# Growth stress of the newest layer from the curvature rate during plating

A film plated under stress bends its substrate. The curvature at a given moment reflects the stress of all layers deposited so far, while the rate of change of curvature gives the stress of the layer being deposited now. The result derived here is

$$
\sigma_g=\frac{M_s h_s^2}{6}\,\frac{d\kappa/dt}{V_m\,\eta\, i/(nF)} .
$$

Here $\sigma_g$ is the in-plane stress of the newest layer, $M_s$ and $h_s$ are the biaxial modulus and thickness of the substrate, and $\kappa$ is the curvature. $V_m$ is the molar volume of the deposit, $\eta$ the current efficiency, $i$ the current density, $n$ the number of electrons per metal ion, and $F$ the Faraday constant.

## Premises and conventions

1. **Geometry.** The substrate is a uniform plate, plated on one face. The coordinate $z$ starts at its midplane and points toward the film. The substrate fills $-h_s/2<z<h_s/2$, and the film fills $h_s/2<z<h_s/2+h$, where $h$ grows with time.
2. **Free bending.** The region where curvature is read lies far from the clamp and the edges. It can stretch and bend freely in both in-plane directions. The film stress is equal in these two directions, and both materials respond isotropically in the plane, so the strain and curvature are also equal in the two directions.
3. **Linear plate kinematics.** Slopes and strains are small, and plane sections remain plane.
4. **No other loads.** Temperature is constant. Surface stress, liquid pressure and gravity contribute no change in force or moment. The conducting seed layer on the glass has zero stiffness and zero stress change in the model.
5. **No relaxation in buried layers.** Once deposited, a layer changes its stress elastically, through the later stretching and bending of the whole plate, and in no other way.
6. **Signs.** Tensile stress is positive. Curvature is positive when the film side is concave, and is measured from the state before plating. The current density $i$ is the positive magnitude of the cathodic current density at the place where curvature is read.

With midplane strain $e$, premise 3 gives the in-plane strain of the substrate:

$$
\varepsilon(z)=e-\kappa z .
$$

The minus sign follows from premise 6: if the film side is concave, planes nearer the film are shortened relative to the midplane.

For an isotropic substrate with Young's modulus $E_s$ and Poisson ratio $\nu_s$, equal in-plane stresses $\sigma$ and zero normal stress give $\varepsilon=(\sigma-\nu_s\sigma)/E_s$. Hence

$$
\sigma=M_s\varepsilon,\qquad M_s=\frac{E_s}{1-\nu_s}.
$$

This is why the biaxial modulus, rather than Young's modulus, enters the result.

## Step 1: Stress in a buried layer

Label each film layer by its height $\zeta$ above the substrate surface, so that $z=h_s/2+\zeta$. The layer was deposited when the film thickness equalled $\zeta$, with growth stress $\sigma_g(\zeta)$. Since then the midplane strain has changed from $e(\zeta)$ to $e(h)$, and the curvature from $\kappa(\zeta)$ to $\kappa(h)$. With film biaxial modulus $M_f$, premise 5 gives its present stress:

$$
\sigma(\zeta,h)=\sigma_g(\zeta)+M_f\Big\{e(h)-e(\zeta)-[\kappa(h)-\kappa(\zeta)]\Big(\frac{h_s}{2}+\zeta\Big)\Big\}. \tag{1}
$$

At $\zeta=h$ the braces vanish, so the newest layer carries $\sigma_g(h)$.

## Step 2: Force and moment balance

No external force or moment acts on the free section. The integrals of stress, and of stress times $z$, through the full thickness must therefore vanish. In the substrate,

$$
\int_{-h_s/2}^{h_s/2}M_s(e-\kappa z)\,dz=M_sh_se,
\qquad
\int_{-h_s/2}^{h_s/2}M_s(e-\kappa z)z\,dz=-\frac{M_sh_s^3}{12}\kappa .
$$

Adding the film gives

$$
M_sh_se+\int_0^h\sigma(\zeta,h)\,d\zeta=0, \tag{2}
$$

$$
-\frac{M_sh_s^3}{12}\kappa+\int_0^h\sigma(\zeta,h)\Big(\frac{h_s}{2}+\zeta\Big)d\zeta=0. \tag{3}
$$

## Step 3: Add one thin layer

Differentiate both balances with respect to $h$, and let a prime denote $d/dh$. The upper limit of each integral contributes the newest layer. The integrand contributes the elastic response of the buried layers, which by equation (1) is

$$
\frac{\partial\sigma}{\partial h}=M_f\Big[e'-\kappa'\Big(\frac{h_s}{2}+\zeta\Big)\Big].
$$

Define three stiffness integrals:

$$
A=M_sh_s+M_fh,\qquad
B=M_f\int_0^h\Big(\frac{h_s}{2}+\zeta\Big)d\zeta=\frac{M_fh(h_s+h)}{2},
$$

$$
D=\frac{M_sh_s^3}{12}+M_f\int_0^h\Big(\frac{h_s}{2}+\zeta\Big)^2d\zeta
=\frac{M_sh_s^3}{12}+M_f\Big(\frac{h h_s^2}{4}+\frac{h^2h_s}{2}+\frac{h^3}{3}\Big).
$$

The differentiated balances are then

$$
Ae'-B\kappa'=-\sigma_g,\qquad
Be'-D\kappa'=-\sigma_g\Big(\frac{h_s}{2}+h\Big).
$$

The first gives $e'=(B\kappa'-\sigma_g)/A$. Substitution into the second, followed by multiplication by $-A$, gives

$$
\kappa'(AD-B^2)=\sigma_g\Big[A\Big(\frac{h_s}{2}+h\Big)-B\Big]. \tag{4}
$$

## Step 4: Simplify with two ratios

Let $r=h/h_s$ and $q=M_f/M_s$. The bracket in equation (4) becomes

$$
\frac{M_sh_s^2}{2}\big[(1+qr)(1+2r)-qr(1+r)\big]
=\frac{M_sh_s^2}{2}(1+2r+qr^2).
$$

The factor on the left becomes

$$
\begin{aligned}
AD-B^2&=\frac{M_s^2h_s^4}{12}\big[(1+qr)(1+3qr+6qr^2+4qr^3)-3q^2r^2(1+r)^2\big]\\
&=\frac{M_s^2h_s^4}{12}\big(1+4qr+6qr^2+4qr^3+q^2r^4\big).
\end{aligned}
$$

Solving equation (4) for the growth stress therefore yields

$$
\sigma_g=\frac{M_sh_s^2}{6}\,\Phi(r)\,\frac{d\kappa}{dh},
\qquad
\Phi(r)=\frac{1+4qr+6qr^2+4qr^3+q^2r^4}{1+2r+qr^2}. \tag{5}
$$

Equation (5) holds for any thickness ratio under the stated premises. At small $r$ and fixed $q$,

$$
\Phi=1+(4q-2)r+O(r^2).
$$

In the thin-film limit $r\to0$, $\Phi\to1$, and

$$
\sigma_g=\frac{M_sh_s^2}{6}\frac{d\kappa}{dh}. \tag{6}
$$

The buried layers do change stress elastically as the plate bends. Their effect is contained in $\Phi$ and drops out in this limit.

The thickness ratio $r$ is the variable against which $\Phi$ is plotted, with the modulus ratio $q$ held fixed along each curve. All curves start from the thin-film value 1, but a film with $q=1$ or $q=2$ soon rises well above it, while one with $q=1/4$ falls below it. At $q=1/2$ the linear term vanishes, and the curve stays close to the limit.

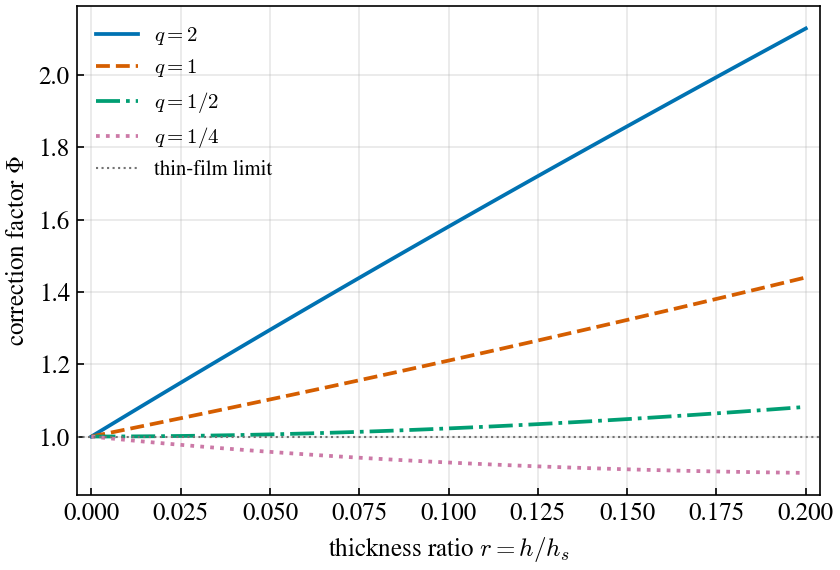

## Step 5: Convert thickness to time

The charge passed per unit area and time is $i$. By definition of the current efficiency, the part $\eta i$ reduces metal ions to deposit. Each mole of metal requires the charge $nF$, so Faraday's law gives a molar deposition rate of $\eta i/(nF)$ per unit area. Each mole occupies the volume $V_m$, and hence

$$
\frac{dh}{dt}=\frac{V_m\eta i}{nF}. \tag{7}
$$

For $dh/dt>0$, the chain rule gives $d\kappa/dh=(d\kappa/dt)/(dh/dt)$. Inserting this and equation (7) into equation (6) proves the result:

$$
\boxed{\;\sigma_g=\frac{M_sh_s^2}{6}\,\frac{d\kappa/dt}{V_m\eta i/(nF)}\;} \tag{8}
$$

A rising curvature means that the newest layer is tensile, and a falling curvature means that it is compressive. This holds whatever the sign of the curvature itself.

## Newest-layer stress and film-average stress

Integrating equation (6) from $\kappa=0$ at $h=0$ gives the thickness-averaged growth stress:

$$
\bar\sigma=\frac1h\int_0^h\sigma_g(\zeta)\,d\zeta=\frac{M_sh_s^2}{6}\frac{\kappa}{h}. \tag{9}
$$

Differentiating $h\bar\sigma$ shows how the two stresses are related:

$$
\sigma_g=\bar\sigma+h\frac{d\bar\sigma}{dh}.
$$

They agree when the average no longer changes with thickness. If the newest layer is less tensile than the average, the average falls as plating continues.

For two readings at thicknesses $h_1$ and $h_2$, integration of equation (6) gives

$$
\frac{M_sh_s^2}{6}\,\frac{\kappa_2-\kappa_1}{h_2-h_1}
=\frac{1}{h_2-h_1}\int_{h_1}^{h_2}\sigma_g\,dh. \tag{10}
$$

A finite difference therefore returns the mean growth stress of the layers deposited between the readings.

## What relaxation would add

Suppose premise 5 is dropped, and buried layers also change stress inelastically at the rate $w(\zeta,t)$. The time derivative of the force balance gains $\int_0^h w\,d\zeta$, and that of the moment balance gains the same integrand weighted by $h_s/2+\zeta$. In the thin-film limit both the new layer and the buried layers act at the lever arm $h_s/2$. Keeping the leading coefficient of each source gives

$$
\frac{M_sh_s^2}{6}\frac{d\kappa}{dt}
=\sigma_g\frac{dh}{dt}+\int_0^h w(\zeta,t)\,d\zeta. \tag{11}
$$

Equation (8) would then assign the whole right-hand side to the newest layer. During a pause in plating, $dh/dt=0$, and a continuing curvature change comes from the integral, provided the other premises still hold.

## Numerical illustration: nickel on a glass cantilever

Consider a model nickel film plated from a sulfamate bath onto a model borosilicate glass cantilever. The current has been steady since $t=0$, and the metal is deposited by $\mathrm{Ni^{2+}}+2e^-\to\mathrm{Ni}$, so $n=2$.

| Quantity | Value | Status |
|---|---:|---|
| Substrate biaxial modulus $M_s$ | 80 GPa | assumed |
| Substrate thickness $h_s$ | 0.15 mm | given |
| Deposit molar volume $V_m$ | 6.6 cm³/mol | assumed |
| Current efficiency $\eta$ | 0.95 | assumed |
| Current density $i$ | 10 mA/cm² | given |
| Curvature at 100 s | 0.140 m⁻¹ | given reading |
| Curvature at 120 s | 0.162 m⁻¹ | given reading |

**Growth rate.** Equation (7) gives $dh/dt=$ 3.25 nm/s. The film thickness is 325 nm at the first reading and 390 nm at the second.

**Curvature rate.** The two readings give

$$
\frac{\kappa_2-\kappa_1}{t_2-t_1}= 0.00110\ \mathrm{m^{-1}\,s^{-1}}.
$$

**Growth stress.** The substrate factor $M_sh_s^2/6$ is 300 N. Multiplying it by the curvature rate and dividing by the growth rate gives

$$
\sigma_g= 102\ \mathrm{MPa}.
$$

The positive sign means tension. By equation (10), this is the mean growth stress of the layers deposited between the readings.

**Film average.** Equation (9) gives $\bar\sigma=$ 125 MPa at the second reading. The recent layers are less tensile than the film average, so using the total curvature alone would overstate their stress.

**Finite film thickness.** To evaluate $\Phi$, assume that every nickel grain has a [001] axis along the film normal. Zero normal stress requires $C_{11}\varepsilon_z+2C_{12}\varepsilon=0$. Eliminating $\varepsilon_z$ from $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$ gives

$$
M_f=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
$$

The compiled room-temperature values $C_{11}=$ 248.1 GPa and $C_{12}=$ 154.9 GPa (listed by D. N. Blaschke) give $M_f=$ 210 GPa. If the growth stress is constant between the readings, integration of equation (5) gives

$$
\sigma_g=\frac{M_sh_s^2}{6}\,
\frac{\kappa_2-\kappa_1}{\displaystyle\int_{h_1}^{h_2}dh/\Phi(h/h_s)}
= 104\ \mathrm{MPa}.
$$

This exceeds the thin-film value by 2.0 percent. For this model cantilever, equation (8) thus gives a tensile growth stress of 102 MPa, and the finite-thickness formula gives 104 MPa.